\section*{Does a unique temperature field give unique parameters for a bonded wafer pair?}

I have five stacks, each a silicon wafer bonded to a glass wafer. The silicon is 0.5 mm thick in all of them, and the glass thickness \(L\) differs. The glass material and the bond are taken to be the same in all stacks. A heater sends a uniform flux \(q=\) 2 W/cm\(^2\) into the outer silicon face, the side walls are insulated, and the outer glass face loses heat to a coolant at fixed temperature \(T_a\). Each stack starts at \(T_a\) and is read 300 s after the heater is switched on.

One sensor pair gives \(D\), the outer silicon face temperature minus the outer glass face temperature. A second, independent pair gives \(B\), the outer glass face temperature minus \(T_a\). The readings are made for this exercise and rounded to 0.01 K:

\begin{center}
\begin{tabular}{ccc}
\(L\) (mm) & \(D\) (K) & \(B\) (K)\\ \hline
0.3 & 6.37 & 10.78\\
0.5 & 9.92 & 10.85\\
0.7 & 13.62 & 10.83\\
0.9 & 17.28 & 10.76\\
1.1 & 20.84 & 10.86
\end{tabular}
\end{center}

I want the glass conductivity \(k_g\), the interface resistance \(R\) and the cooling coefficient \(h\), with their errors. My questions are these. Is the temperature field still unique when it jumps at the bond? If it is, are the three parameters unique too? And how do I know that the readings are steady?

\section*{Answer}

The field is unique, jump included. That alone does not make the parameters unique: one glass thickness leaves \(k_g\) and \(R\) entangled, and two different thicknesses separate them. The energy argument that proves the first point also supplies a waiting time for the last one.

\subsection*{1. The heat problem with a bond}

Let the wafers occupy bounded, connected regions \(\Omega_1\) (silicon) and \(\Omega_2\) (glass) that share an interface \(\Gamma\) of positive area. Repeated indices are summed. The heat flux is \(q_i=-k_{ij}\partial_jT\), and in each wafer
\begin{equation}
C\,\partial_tT=\partial_i(k_{ij}\partial_jT)+p ,
\end{equation}
where \(p\) is the heat source per volume. The heat capacity per volume \(C>0\) and the conductivity \(k_{ij}\) depend on neither temperature nor time, and \(k_{ij}\xi_i\xi_j>0\) for every real vector \(\xi\neq0\).

With outward normal \(n_i\), each part of the outer surface carries one of three conditions:
\begin{equation}
T=T_D,\qquad q_in_i=g,\qquad q_in_i=h(T-T_a),\quad h\ge0 .
\end{equation}
These are the Dirichlet, Neumann and Robin conditions; \(g\) is a prescribed outflow. On \(\Gamma\), let \(\nu_i\) point from silicon to glass. The normal flux is continuous and drives a temperature jump,
\begin{equation}
q_i\nu_i=\frac{T_1-T_2}{R},\qquad 0<R<\infty .
\end{equation}
The initial temperature is given. Solutions are taken to be smooth enough for the divergence theorem and for differentiation under the integral.

\subsection*{2. Uniqueness by the energy method}

Let \(u\) be the difference of two solutions with the same data. The equations are linear, so \(u\) obeys them with \(p\), \(T_D\), \(g\), \(T_a\) and the initial value all set to zero. Define
\begin{equation}
E(t)=\frac12\int_{\Omega_1\cup\Omega_2} C\,u^2\,dV .
\end{equation}
Its derivative is \(\int u\,\partial_i(k_{ij}\partial_ju)\,dV\). The divergence theorem, applied in each wafer separately, turns this into \(-\int k_{ij}\partial_iu\,\partial_ju\,dV\) plus surface terms.

On the outer surface the term is \(u\,k_{ij}\partial_ju\,n_i\). It vanishes on Dirichlet parts because \(u=0\), vanishes on Neumann parts because the flux is zero, and equals \(-hu^2\) on Robin parts. On \(\Gamma\) the outward normals of the two wafers are opposite, and the two contributions add to
\begin{equation}
-u_1\frac{u_1-u_2}{R}+u_2\frac{u_1-u_2}{R}=-\frac{(u_1-u_2)^2}{R}.
\end{equation}
Hence
\begin{equation}
\frac{dE}{dt}=-\int k_{ij}\,\partial_iu\,\partial_ju\,dV-\int_{\rm Robin}h\,u^2\,dA-\int_\Gamma\frac{(u_1-u_2)^2}{R}\,dA\le0 .
\label{energy}
\end{equation}
Since \(E(0)=0\), \(E\ge0\) and \(E\) cannot grow, \(E\) stays zero. With \(C>0\) this gives \(u=0\). The time-dependent problem is therefore unique for each of the three boundary conditions and for any mixture of them.

For two steady solutions with the same data the left side of (\ref{energy}) is zero, so each of the three terms on the right vanishes. The first makes \(u\) constant in each wafer, and the interface term makes the two constants equal. What remains is one constant \(c\):

\begin{itemize}
\item If a Dirichlet part has positive area, or \(h>0\) on a part of positive area, then \(c=0\) and the steady field is unique.
\item If the whole outer surface is Neumann, \(c\) is free. Integrating the steady equation over both wafers also gives the necessary condition
\begin{equation}
\int p\,dV=\oint g\,dA ,
\end{equation}
that is, net source equals net outflow.
\end{itemize}

\subsection*{3. The field in your stack}

Let \(x\) run from the heated face, with silicon in \(0<x<L_s\) and glass in \(L_s<x<L_s+L\). There is no volume source, and the conductivities \(k_s\) and \(k_g\) are scalars, uniform in each wafer. Consider
\begin{align}
T_2(x)&=T_a+\frac qh+\frac{q(L_s+L-x)}{k_g},\\
T_1(x)&=T_a+\frac qh+\frac{qL}{k_g}+qR+\frac{q(L_s-x)}{k_s}.
\end{align}
Both pieces carry the flux \(q\). They differ by \(qR\) at the bond, and the glass face satisfies \(q=h(T_2-T_a)\). The side walls see no flux, because nothing varies along the wafer. All conditions of the three-dimensional steady problem are met and \(h>0\), so by section 2 this is its one solution. The readings of the model follow:
\begin{equation}
D=q\left(\frac{L_s}{k_s}+R+\frac{L}{k_g}\right),\qquad B=\frac qh .
\label{readings}
\end{equation}

\subsection*{4. Are the parameters unique?}

The theorem assigns one field to each set of parameters. It does not say that different sets give different readings. With a single thickness \(L\) they need not: the replacement
\begin{equation}
\frac1{k_g}\to\frac1{k_g}+\eta,\qquad R\to R-\eta L
\end{equation}
leaves \(D\) and \(B\) unchanged for every \(\eta\) that keeps both parameters positive.

Two thicknesses \(L\ne L'\) with readings \(D\) and \(D'\) remove this freedom. Subtraction gives \(1/k_g=(D'-D)/[q(L'-L)]\), then (\ref{readings}) gives \(R\) once \(k_s\) is known, and \(B\) gives \(h\). For error-free readings the inverse problem then has one solution.

The free constant of the Neumann problem shows which reading carries what. Suppose you knew the outflow \(q\) at the glass face but no cooling law. The steady field would be fixed up to \(c\). This constant cancels in \(D\), so \(k_g\) and \(R\) could still be inferred. It does not cancel in \(B\), which is why \(h\) needs the temperature relative to the coolant.

\subsection*{5. The fit}

Number the runs \(n=1,\dots,N\) with \(N=5\), and write (\ref{readings}) as \(D_n=a+bL_n\), where
\begin{equation}
b=\frac q{k_g},\qquad a=q\left(R+\frac{L_s}{k_s}\right).
\end{equation}
Let bars denote means over the runs. Setting the derivatives of \(\sum_n(D_n-a-bL_n)^2\) with respect to \(a\) and \(b\) to zero gives
\begin{equation}
b=\frac1S\sum_n(L_n-\bar L)D_n,\qquad a=\bar D-b\bar L,\qquad S=\sum_n(L_n-\bar L)^2 .
\end{equation}
Your table yields \(b=\) 18.15 K/mm and \(a=\) 0.901 K. For silicon I use \(k_s=\) 130 W/(m K) (compiled value, Ioffe Institute), so that \(L_s/k_s=\) 3.85 mm\(^2\) K/W. The parameters are then
\begin{equation}
k_g=\frac qb,\qquad R=\frac aq-\frac{L_s}{k_s},\qquad h=\frac q{\bar B},
\label{inverse}
\end{equation}
with the values

\begin{itemize}
\item \(k_g=\) 1.102 W/(m K),
\item \(R=\) 41.2 mm\(^2\) K/W,
\item \(h=\) 0.1849 W/(cm\(^2\) K).
\end{itemize}

Setting \(R=0\) and solving (\ref{readings}) for the glass conductivity run by run would give 0.953 W/(m K) for the thinnest glass and 1.06 W/(m K) for the thickest. Both lie below the fitted \(k_g\), and the thinner glass is further off, because the neglected \(R\) is then a larger part of the resistance assigned to the glass.

Compared with the fitted \(k_g\) (horizontal line), the glass conductivity found by setting \(R=0\) is too low at every thickness shown, and the gap narrows as \(L\) grows. The points come from your five readings of \(D\), and the curve is \(L/(R+L/k_g)\) with the fitted values \(R=\) 41.2 mm\(^2\) K/W and \(k_g=\) 1.102 W/(m K) held fixed.

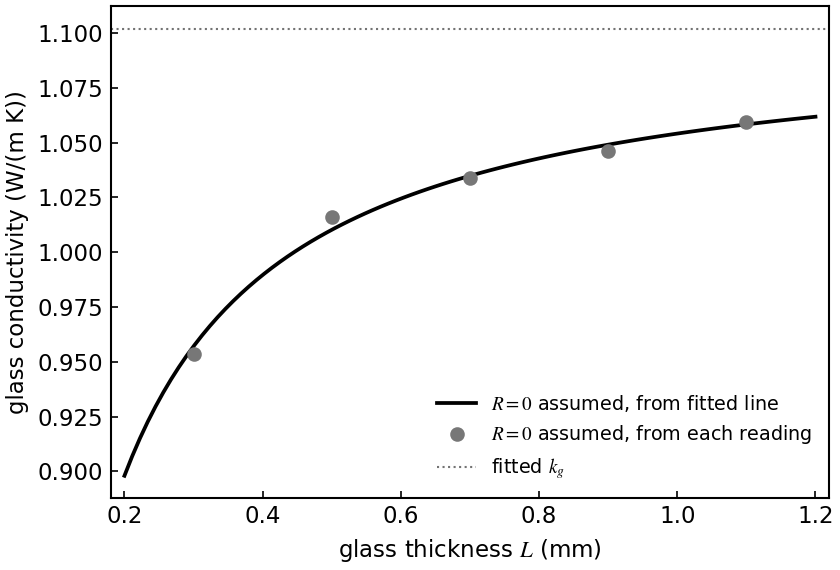

\subsection*{6. How the errors carry through}

The table states no errors, so I assume the following:

\begin{itemize}
\item Each reading of \(D\) and \(B\) has an independent error of zero mean and standard deviation \(\sigma=\) 0.05 K, rounding included.
\item The flux has a relative standard error \(\epsilon_q=\) 1\,\%, and its error is common to all runs.
\item The silicon conductivity has a relative standard error \(\epsilon_s=\) 5\,\%.
\item These errors are mutually independent, and the thicknesses are free of error.
\end{itemize}

The fitted \(a\) and \(b\) are linear in the readings. Since \(\sum_n(L_n-\bar L)=0\), the errors of \(\bar D\) and \(b\) are uncorrelated, and
\begin{equation}
\operatorname{var}b=\frac{\sigma^2}{S},\qquad
\operatorname{var}a=\sigma^2\left(\frac1N+\frac{\bar L^2}{S}\right),\qquad
\operatorname{cov}(a,b)=-\frac{\sigma^2\bar L}{S}.
\end{equation}
To first order in the errors, (\ref{inverse}) gives
\begin{align}
\frac{\delta k_g}{k_g}&=\frac{\delta q}q-\frac{\delta b}b,\\
\delta R&=\frac{\delta a}q-\frac aq\,\frac{\delta q}q+\frac{L_s}{k_s}\,\frac{\delta k_s}{k_s},\\
\frac{\delta h}h&=\frac{\delta q}q-\frac{\delta\bar B}{\bar B}.
\end{align}
Squaring and averaging gives the variances
\begin{align}
s_k^2&=k_g^2\left(\epsilon_q^2+\frac{\sigma^2}{b^2S}\right),\\
s_R^2&=\frac{\sigma^2}{q^2}\left(\frac1N+\frac{\bar L^2}S\right)+\left(\frac aq\right)^2\epsilon_q^2+\left(\frac{L_s}{k_s}\right)^2\epsilon_s^2,\\
s_h^2&=h^2\left(\epsilon_q^2+\frac{\sigma^2}{N\bar B^2}\right).
\end{align}
The standard errors are \(s_k=\) 0.012 W/(m K), \(s_R=\) 3.0 mm\(^2\) K/W and \(s_h=\) 0.0019 W/(cm\(^2\) K).

The three parts of \(s_R\), in the order of the formula, are 3.0, 0.45 and 0.19 mm\(^2\) K/W. The reading noise is the largest. It enters as \(\sigma/q\), so at fixed \(\sigma\) twice the flux would halve it. For \(k_g\) the flux error is the larger part, and more readings at the same flux calibration would not reduce that part.

The errors of \(k_g\) and \(R\) are linked. Multiplying their first-order expressions and averaging gives
\begin{equation}
\operatorname{cov}(k_g,R)=k_g\left(\frac{\sigma^2\bar L}{b\,q\,S}-\frac aq\,\epsilon_q^2\right),
\end{equation}
and the correlation coefficient is 0.23. An overestimate of \(b\) lowers \(k_g\), an overestimate of \(a\) raises \(R\), and reading noise gives \(a\) and \(b\) a negative covariance, hence the positive first term. A flux overestimate raises \(k_g\) and lowers \(R\), hence the negative second term.

The residuals test the assumed \(\sigma\). The sum of their squares divided by \(\sigma^2\) has expectation \(N-2=3\), since two parameters were fitted. Your data give 2.61, which is below this expectation, so the scatter gives no reason to raise \(\sigma\).

\subsection*{7. Were the readings steady?}

Now let \(u\) be the field at time \(t\) minus the steady field of section 3. It obeys the same source-free conditions as the difference in section 2, except that it starts from a nonzero value. Per unit area, (\ref{energy}) reads \(dE/dt=-P\) with
\begin{equation}
P=\int k\,(\partial_xu)^2dx+\frac{(u_1-u_2)^2}R+h\,u_{\rm end}^2 ,
\end{equation}
where \(u_{\rm end}\) belongs to the outer glass face. Any \(u(x)\) is \(u_{\rm end}\) plus the changes met on the way from that face to \(x\). The Cauchy--Schwarz inequality therefore gives
\begin{equation}
u(x)^2\le R_tP,\qquad R_t=\frac1h+R+\frac{L_s}{k_s}+\frac L{k_g}.
\end{equation}
Let \(C_t=\int C\,dx\) and \(\tau=R_tC_t\). Then \(E\le\frac12\tau P\), so \(dE/dt\le-2E/\tau\) and \(E(t)\le E(0)e^{-2t/\tau}\).

A bound at each point needs one more step. Multiplying the equation for \(u\) by \(\partial_tu\) and integrating gives \(dP/dt=-2\int C(\partial_tu)^2dx\le0\). Because \(P\) does not grow, for \(t\ge\tau/2\)
\begin{equation}
\frac\tau2P(t)\le\int_{t-\tau/2}^{t}P\,dt'\le E(t-\tau/2)\le E(0)\,e^{1-2t/\tau}.
\end{equation}
At the start \(|u|\le qR_t\), hence \(2E(0)\le C_t(qR_t)^2\). Together these give
\begin{equation}
|u(x,t)|\le qR_t\,e^{1/2-t/\tau}.
\end{equation}
Each face is within \(\delta\) of its steady temperature, for \(\delta\le qR_t\), once
\begin{equation}
t\ge\tau\left(\frac12+\ln\frac{qR_t}\delta\right).
\end{equation}

Both \(\tau\) and \(R_t\) grow with \(L\), so the thickest stack sets the longest wait. With an assumed heat capacity of 2 J/(cm\(^3\) K) for both wafers and the fitted parameters, \(\tau=\) 5.07 s. For \(\delta\) equal to half the rounding step, the wait is 46.9 s. Your 300 s exceed it, so within this model the fitted parameters are consistent with the steady formulas used to obtain them.